Vacancies in a crystal persist even when excess self-interstitials are injected to fill them. The reason lies in an asymmetry between two opposing processes. Recombination needs an existing vacancy and an existing interstitial, whereas thermal generation of a pair needs only an atom on a normal site. In a dilute crystal such sites are hardly depleted, so at fixed temperature and Fermi level the generation rate is constant.

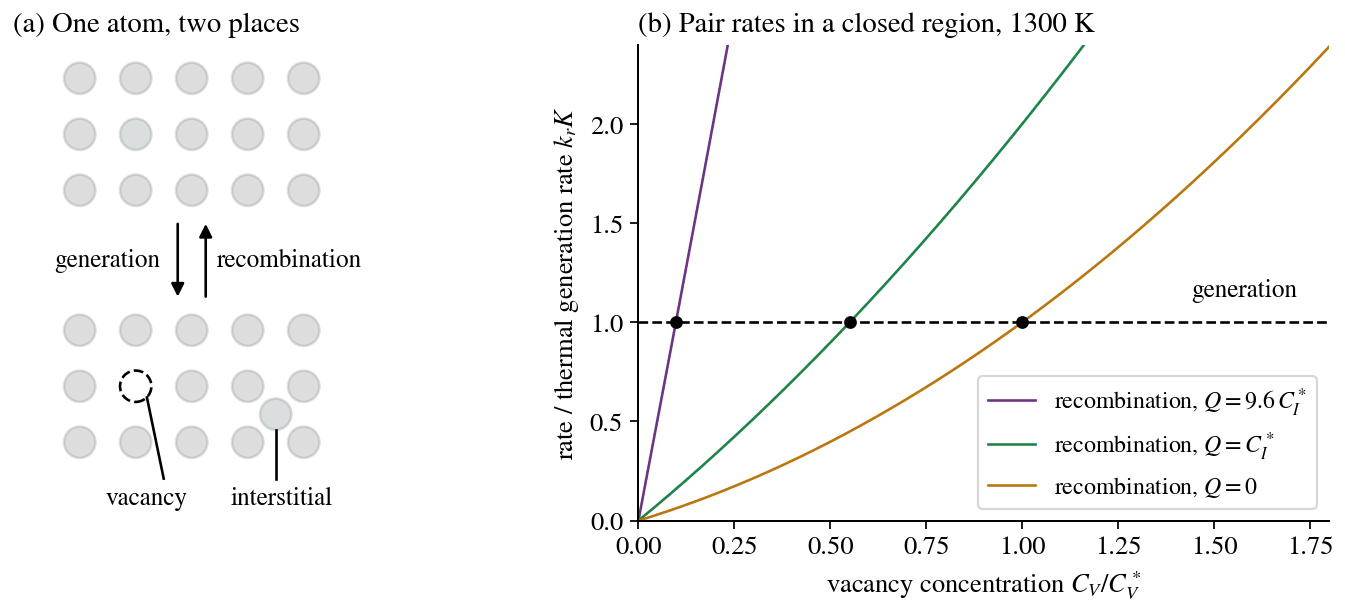

Panel (b) shows this balance for a uniform model crystal with round-number parameters, not a specific material. The region is closed: after an interstitial density $Q$ has been injected, no defects enter or leave. $C_V$ and $C_I$ are the vacancy and interstitial concentrations, and asterisks mark their values in equilibrium with sinks such as surfaces and dislocations. Recombination proceeds at the rate $k_rC_IC_V$, with rate coefficient $k_r$, and generation at $k_rK$, where $K=C_I^*C_V^*$.

At the left edge of the panel, all three recombination curves start from zero, while the dashed generation line does not. A region emptied of vacancies would therefore immediately begin to produce them. Injection steepens the recombination curve and moves its crossing with the dashed line to the left, but no finite $Q$ can bring that crossing to zero.

The crossing is also stable. Each event in panel (a) creates or removes one defect of each kind, so $C_I-C_V$ is conserved and the region moves along a single curve. To the left of a black dot generation prevails and $C_V$ rises; to the right recombination prevails and $C_V$ falls. Just after a sudden injection with $Q=C_I^*$, the region is on the green curve at $C_V/C_V^*=1$. The height of the curve there shows by what factor recombination exceeds generation, and the excess drives the region down to the green dot.

The position of that dot also reveals how many injected interstitials were consumed. Equal rates require $C_IC_V=K$, so $C_I/C_I^*$ is the reciprocal of the dot's horizontal coordinate, about 1.8. Without recombination it would have been 2. The missing $0.2\,C_I^*$ disappeared together with an equal number of vacancies, which is the distance from the green dot to the orange one, measured in units of $C_V^*$. Equating the two losses shows that $C_V^*$ is a little less than half of $C_I^*$: the crystal began with too few vacancies to absorb most of the injected interstitials.